The upper critical field of a uniaxial superconductor at any field angle

Premises and conventions

I use SI units. The superconductor fills all space, so that no surface enters. Its c axis lies along z, and it is isotropic in the ab plane, which is the xy plane. It has one complex order parameter ψ of charge −2e, with e > 0, and the flux quantum is Φ₀ = h/(2e) = 2.068 × 10⁻¹⁵ T m². The applied field H is uniform and makes the angle θ with the c axis. I take the normal state to be nonmagnetic, so its induction is B = μ₀H.

For temperatures T below and close to the critical temperature Tc, I adopt the Ginzburg-Landau form of the Gibbs energy, counted from the normal state:

G = ∫dV [ α|ψ|² + (b/2)|ψ|⁴ + (|Π_xψ|² + |Π_yψ|²)/(2m_ab) + |Π_zψ|²/(2m_c) + |∇×A − μ₀H|²/(2μ₀) ].   (1)

Here A is the vector potential, Π = −iħ∇ + 2eA, and α = −α₀(1 − T/Tc). The coefficients α₀ and b and the pair masses m_ab and m_c are positive and independent of temperature. I assume a type-II superconductor, in which ψ grows continuously from zero as the field falls through the upper critical field Hc2. I write Bc2 = μ₀Hc2.

Problem 1. From the energy to an eigenvalue problem

Reduce the stability of the normal state to an eigenvalue problem, and identify the lengths in it.

Solution. I expand (1) about the normal state, in which ψ = 0 and ∇×A = μ₀H. A change δA of the vector potential adds |∇×δA|²/(2μ₀) to the energy density, which is not negative. The terms that couple δA to ψ contain two factors of ψ and are at least of third order. At second order I can therefore keep the vector potential of the applied field and drop the quartic term.

Below Tc I have α = −|α|. I define the coherence lengths and the anisotropy by

ξ_ab² = ħ²/(2m_ab|α|),   ξ_c² = ħ²/(2m_c|α|),   γ = √(m_c/m_ab) = ξ_ab/ξ_c.   (2)

The last equality follows because |α| cancels in the ratio. With K = Π/ħ = −i∇ + (2π/Φ₀)A, an integration by parts turns the second-order energy into

G₂ = |α| ∫dV ψ*(L − 1)ψ,   L = ξ_ab²(K_x² + K_y²) + ξ_c²K_z².   (3)

The operator L is Hermitian and dimensionless. Let λ_min be the bottom of its spectrum. If λ_min > 1, then G₂ is positive for every nonzero ψ and the normal state is stable against small disturbances. If λ_min < 1, some small ψ lowers the energy. The upper critical field is thus fixed by

λ_min(Bc2, θ) = 1,   (4)

and at that field the emerging order parameter obeys the linearized Ginzburg-Landau equation Lψ = ψ.

Problem 2. An oscillator, and the field along c

For positive constants p and q, find the spectrum of M = −p² d²/dv² + q²v² on the whole v axis. Use it to find Bc2 at θ = 0.

Solution. I introduce D = p d/dv + qv and its adjoint D† = −p d/dv + qv. Multiplying out gives D†D = M − pq and DD† = M + pq. The expectation value of D†D is the squared norm of Dg for a function g, so no eigenvalue of M lies below pq. The bound is reached when Dg = 0, and this first-order equation has a normalizable solution g₀.

The commutator DD† − D†D equals 2pq, so each application of D† raises the eigenvalue by 2pq. The functions generated from g₀ are the Hermite functions, which form a complete set. The whole spectrum and the ground state are therefore

M_n = (2n + 1)pq,  n = 0, 1, 2, …,   g₀(v) = exp[−qv²/(2p)].   (5)

For the field along c I choose A = (0, Bx, 0) and abbreviate

β = 2πB/Φ₀ = 2eB/ħ,

which is an inverse area. The coefficients of L contain neither y nor z, so I put ψ = exp(ik_y y + ikz) g(x). The equation Lψ = λψ becomes

−ξ_ab² g″ + ξ_ab²β²(x + k_y/β)² g + ξ_c²k² g = λg.

This is the oscillator with p = ξ_ab, q = ξ_ab β and v = x + k_y/β, so λ = (2n + 1)βξ_ab² + ξ_c²k². The lowest value has n = 0 and k = 0. Condition (4) gives βξ_ab² = 1, or

B_c = Φ₀/(2πξ_ab²).   (6)

I use B_c and B_ab for the upper critical induction with the field along c and in the ab plane: these subscripts name the direction of the field.

Problem 3. The tilted field

Find the whole spectrum of L for arbitrary θ, and from it Bc2(θ).

Solution. The isotropy of the ab plane lets me put the field in the xz plane, with components B(sin θ, 0, cos θ). I introduce rotated coordinates

u = x cos θ − z sin θ,   w = x sin θ + z cos θ,

so that w runs along the field, while u and y span the plane perpendicular to it. The potential A = (0, Bu, 0) has the curl (−∂A_y/∂z, 0, ∂A_y/∂x) = B(sin θ, 0, cos θ), as required. In this gauge

L = −ξ_ab²∂_x² − ξ_c²∂_z² + ξ_ab²(−i∂_y + βu)².

The chain rule gives ∂_x = cos θ ∂_u + sin θ ∂_w and ∂_z = −sin θ ∂_u + cos θ ∂_w. Hence

ξ_ab²∂_x² + ξ_c²∂_z² = P∂_u² + 2Q∂_u∂_w + R∂_w²,

with

P = ξ_ab² cos²θ + ξ_c² sin²θ,
Q = (ξ_ab² − ξ_c²) sin θ cos θ,
R = ξ_ab² sin²θ + ξ_c² cos²θ.

A rotation preserves the determinant of a quadratic form, so PR − Q² = ξ_ab²ξ_c². I use this to complete the square:

P∂_u² + 2Q∂_u∂_w + R∂_w² = P[∂_u + (Q/P)∂_w]² + (ξ_ab²ξ_c²/P)∂_w².

The coefficients of L contain neither y nor w, so a Fourier decomposition in these two coordinates loses no solutions. I write each component as

ψ = exp[ik_y y + ik(w − Qu/P)] g(u).

The operator ∂_u + (Q/P)∂_w gives zero on the combination w − Qu/P. It therefore passes through the phase factor and acts as d/du on g, which removes the mixed derivative. What remains is

−P g″ + ξ_ab²β²(u − u₀)² g + (ξ_ab²ξ_c²k²/P) g = λg,   u₀ = −k_y/β.

I define the angular factor

ε(θ) = √(cos²θ + sin²θ/γ²),   (7)

so that P = ξ_ab²ε². The oscillator now has p = ξ_ab ε and q = ξ_ab β, and (5) gives

λ = (2n + 1)βξ_ab²ε + ξ_c²k²/ε².   (8)

The wave number k_y places the centre u₀ and does not enter λ. The term in k is not negative, so the minimum again has n = 0 and k = 0, and the lowest solutions are constant along the field. Setting βξ_ab²ε = 1 yields the angular law

μ₀Hc2(θ) = Bc2(θ) = Φ₀ / [2πξ_ab² √(cos²θ + sin²θ/γ²)].   (9)

Since λ_min = βξ_ab²ε is proportional to B, the normal state is stable against small ψ above this field and unstable below it. At θ = 0, equation (9) returns (6).

Problem 4. The shape of a nucleus

At B = Bc2(θ), construct a solution that is localized in the plane perpendicular to the field. Find its widths and the flux through its effective area.

Solution. By (5), the lowest solutions are exp(−iβu₀y) exp[−(u − u₀)²/(2ℓ²)], with ℓ² = p/q = ε/β. At the critical field β = 1/(ξ_ab²ε), so

ℓ = ξ_ab ε = √(ξ_ab² cos²θ + ξ_c² sin²θ),   βℓ = 1/ξ_ab.

All centres u₀ share the eigenvalue 1, so a superposition of them also solves Lψ = ψ. I choose the weight exp[−u₀²/(2ℓ²)] and integrate over u₀. The identity u₀² + (u − u₀)² = 2(u₀ − u/2)² + u²/2 reduces the integral to the Fourier transform of a Gaussian:

ψ ∝ exp[−u²/(4ℓ²) − y²/(4ξ_ab²) − iβuy/2].

The density |ψ|² is a Gaussian with root-mean-square widths ℓ along u and ξ_ab along y. I define its effective area S_eff as the integral of |ψ|² over u and y, divided by the value of |ψ|² at the centre. Each Gaussian integral contributes √(2π) times its width, so

S_eff = 2πℓξ_ab,   Bc2(θ) S_eff = Φ₀.   (10)

At every angle this nucleus covers one flux quantum. As the field turns from c into the plane, the width along y stays at ξ_ab, while the other width changes from ξ_ab to ξ_c. For γ > 1 the area shrinks, and the critical field rises in inverse proportion.

Problem 5. From the fields to the lengths

Find the ratio of the two principal fields and invert the angular law for ξ_ab and ξ_c. Describe the curve near the ab plane and its dependence on temperature.

Solution. At θ = π/2 the angular factor is 1/γ. Equations (2) and (9) then give

B_ab = Φ₀/(2πξ_abξ_c),   B_ab/B_c = γ = √(m_c/m_ab) = ξ_ab/ξ_c.   (11)

The field along c determines ξ_ab through (6), and the ratio of the fields then determines ξ_c:

ξ_ab = √[Φ₀/(2πB_c)],   ξ_c = ξ_ab B_c/B_ab.   (12)

The fields fix the ratio of the masses but leave their common scale open. Multiplying both masses by one factor and dividing α₀ by the same factor changes neither length in (2).

Because ε² = 1 − (1 − 1/γ²) sin²θ, for γ > 1 the critical field rises monotonically from B_c to B_ab as θ goes from 0 to π/2. Near the plane I put θ = π/2 − δ, with δ in radians, and obtain

Bc2/B_ab = 1/√[1 + (γ² − 1) sin²δ] = 1 − (γ² − 1)δ²/2 + O(δ⁴).   (13)

The maximum is smooth, and its relative curvature grows with γ². A given small error of alignment thus lowers the in-plane reading by a larger fraction in a more anisotropic sample.

The linear temperature dependence of α gives

ξ_ab = ξ_ab,0/√(1 − T/Tc),   ξ_c = ξ_c,0/√(1 − T/Tc),   (14)

where ξ_ab,0² = ħ²/(2m_ab α₀) and ξ_c,0² = ħ²/(2m_c α₀). These two constants are the amplitudes of the law near Tc. By (9), Bc2 is proportional to 1 − T/Tc at each angle, and under the premises of (1) both γ and the normalized curve Bc2(θ)/B_c are independent of temperature.

Problem 6. An unknown zero of the angle

A sample with γ > 1 is rotated so that the field stays in a plane containing c. The dial reads φ = θ + φ₀, with an unknown offset |φ₀| < π/4. Recover B_c, B_ab and φ₀ from the critical fields B₁, B₂, B₃, B₄ read at φ = 0, π/4, π/2, 3π/4.

Solution. I work with Y = 1/Bc2². Squaring and inverting (9), and using (6) and (11), I find

Y = cos²θ/B_c² + sin²θ/B_ab² = S + W cos 2θ,   (15)

where S = (1/B_c² + 1/B_ab²)/2 and W = (1/B_c² − 1/B_ab²)/2 > 0. In terms of the dial angle,

Y = S + C cos 2φ + U sin 2φ,   C = W cos 2φ₀,   U = W sin 2φ₀.

The four readings give Y₁ = S + C, Y₂ = S + U, Y₃ = S − C and Y₄ = S − U. I solve these with

S = (Y₁ + Y₃)/2,   C = (Y₁ − Y₃)/2,   U = (Y₂ − Y₄)/2,   W = √(C² + U²).   (16)

The bound on the offset makes C positive, so the principal branch of the arctangent applies:

φ₀ = (1/2) arctan(U/C),   B_c = 1/√(S + W),   B_ab = 1/√(S − W).   (17)

Four readings for three unknowns leave one condition, which data obeying (9) must satisfy:

Y₂ + Y₄ − Y₁ − Y₃ = 0.   (18)

If each reading is uncertain by at most ΔB, then to first order Y_i is uncertain by at most 2ΔB/B_i³. The left side of (18) may then differ from zero by as much as 2ΔB Σ_i 1/B_i³.

If I ignored the offset, I would take γ_app = B₃/B₁ for the anisotropy. From (15),

γ_app² = (γ² cos²φ₀ + sin²φ₀)/(cos²φ₀ + γ² sin²φ₀),

γ² − γ_app² = (γ⁴ − 1) sin²φ₀/(cos²φ₀ + γ² sin²φ₀).   (19)

The right side of (19) is positive for γ > 1 and φ₀ ≠ 0, so an ignored offset makes the anisotropy come out too small.

Problem 7. Discrete layers

Replace the continuum along c by coupled sheets at z = js, with integer j and a spacing s ≪ ξ_c. Find the leading change of the two principal fields.

Solution. For the field along x I choose A = (0, 0, By) and call the order parameter of the j-th sheet ψ_j. As the premise of this model I replace the term ξ_c²|K_zψ|² in the second-order energy by

(ξ_c²/s²) |ψ_(j+1) exp(iβsy) − ψ_j|²,

which tends to the continuum term as s → 0. A dependence on x adds a nonnegative amount to λ, so I put ψ_j = exp(ikjs) g(y). The coupling becomes (2ξ_c²/s²)[1 − cos(βsy + ks)]|g|², and a shift of the origin of y removes k. The eigenvalue equation is

−ξ_ab² g″ + (2ξ_c²/s²)[1 − cos(βsy)] g = λg.

About the minimum at y = 0 the potential expands as ξ_c²β²y² − ξ_c²β⁴s²y⁴/12 + …. The first term gives the oscillator (5) with p = ξ_ab and q = ξ_c β, whose lowest eigenvalue is βξ_abξ_c. This reproduces (11) in a second gauge.

I treat the quartic term by first-order perturbation theory. The ground-state density is proportional to exp(−qy²/p), so the mean of y⁴ is (3/4)(p/q)² = 3ξ_ab²/(4ξ_c²β²). Therefore

λ_min = βξ_abξ_c − (βsξ_ab)²/16 + ….

I set this equal to 1 and insert the leading value β = 1/(ξ_abξ_c) in the correction. To first order in s²/ξ_c²,

B_ab(sheets) = B_ab [1 + s²/(16ξ_c²)].   (20)

For the field along c, the gauge of Problem 2 has A_z = 0, and the coupling is (ξ_c²/s²)|ψ_(j+1) − ψ_j|². It vanishes when all sheets carry the same function, so B_c keeps the value (6).

Problem 8. A model graphite intercalate of the CaC₆ type

I model the intercalate as a stack of carbon sheets with calcium between them, and I assume that it obeys (1). I also assume Tc = 11 K and a layer spacing s = 0.45 nm. The readings below, at T = 10 K, are made up for the exercise, each with an uncertainty ΔB = 0.1 mT. All results that follow belong to this model and are not measured properties of CaC₆.

Reading 1: φ = 0°, Bc2 = 25.1 mT
Reading 2: φ = 45°, Bc2 = 31.8 mT
Reading 3: φ = 90°, Bc2 = 73.6 mT
Reading 4: φ = 135°, Bc2 = 35.6 mT

Three control readings at φ = 60°, 75° and 105° are 40.1 mT, 55.2 mT and 66.1 mT. Test the angular law, find γ and the mass ratio, and extract ξ_ab and ξ_c.

Solution. The inverse squares of the four readings are

Y₁ = 1587.3 T⁻²,   Y₂ = 988.9 T⁻²,
Y₃ = 184.6 T⁻²,   Y₄ = 789.0 T⁻².

The left side of (18) comes to 6.0 T⁻². This is smaller than the 23.8 T⁻² that the uncertainty allows, so the readings pass the test.

From (16) I get S = 885.9 T⁻², C = 701.3 T⁻², U = 99.9 T⁻² and W = 708.4 T⁻². Equation (17) then gives

φ₀ = 4.1°,   B_c = 25.0 mT,   B_ab = 75.1 mT.

By (11), the anisotropy is γ = 3.00 and the mass ratio is m_c/m_ab = γ² = 9.0. The uncorrected ratio B₃/B₁ is 2.93, which is 2.2 % too small, in agreement with (19).

The control readings did not enter these values. With θ = φ − φ₀, equation (9) predicts 40.10 mT, 55.17 mT and 66.14 mT for them. Each prediction differs from its reading by less than ΔB.

The figure compares the angular law (9) with all seven made-up readings at T = 10 K, plotted against the dial angle φ for B_c = 25.0 mT, γ = 3.00 and φ₀ = 4.1°. The curve, fixed by the first four readings alone, also follows the three control readings on its flanks. It rises from a broad minimum at B_c to a narrower, smooth maximum at B_ab, which the offset moves to φ = 94.1°, so the reading at 90° falls short of B_ab.

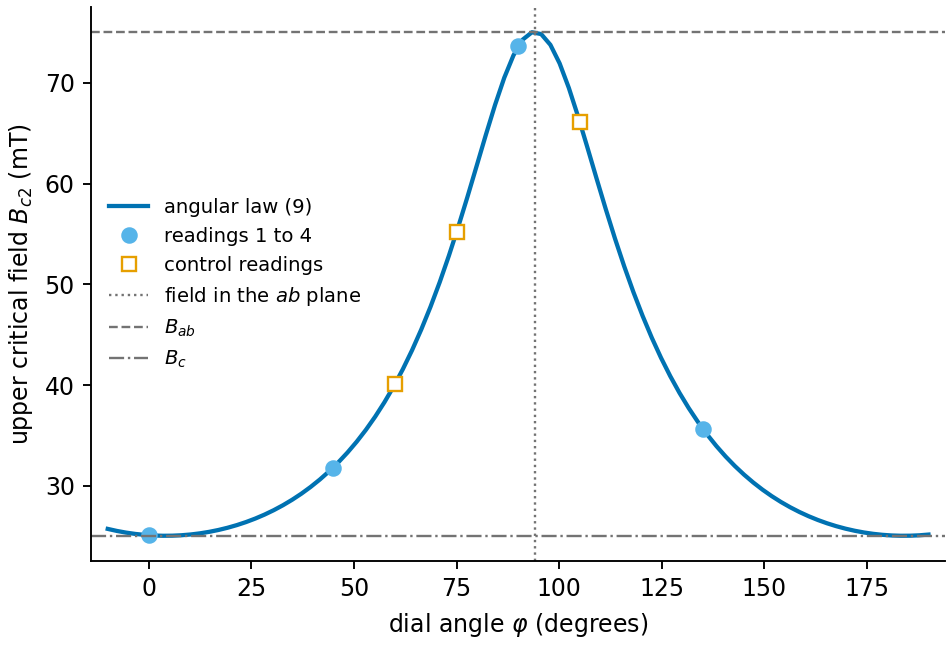

Equation (12) now gives the coherence lengths at 10 K:

ξ_ab = 115 nm,   ξ_c = 38.3 nm.

By Problem 4, these are the two widths of the nucleus when the field lies in the plane. The length ξ_c spans 85 layer spacings, and the relative shift of B_ab in (20) is 8.6 × 10⁻⁶. That is less than a hundredth of the relative uncertainty ΔB/B_ab = 0.0013, so I keep the continuum values.

Finally I remove the temperature factor with (14). Multiplying both lengths by √(1 − T/Tc) = 0.302 gives the Ginzburg-Landau amplitudes of the model intercalate:

ξ_ab,0 = 34.6 nm,   ξ_c,0 = 11.5 nm.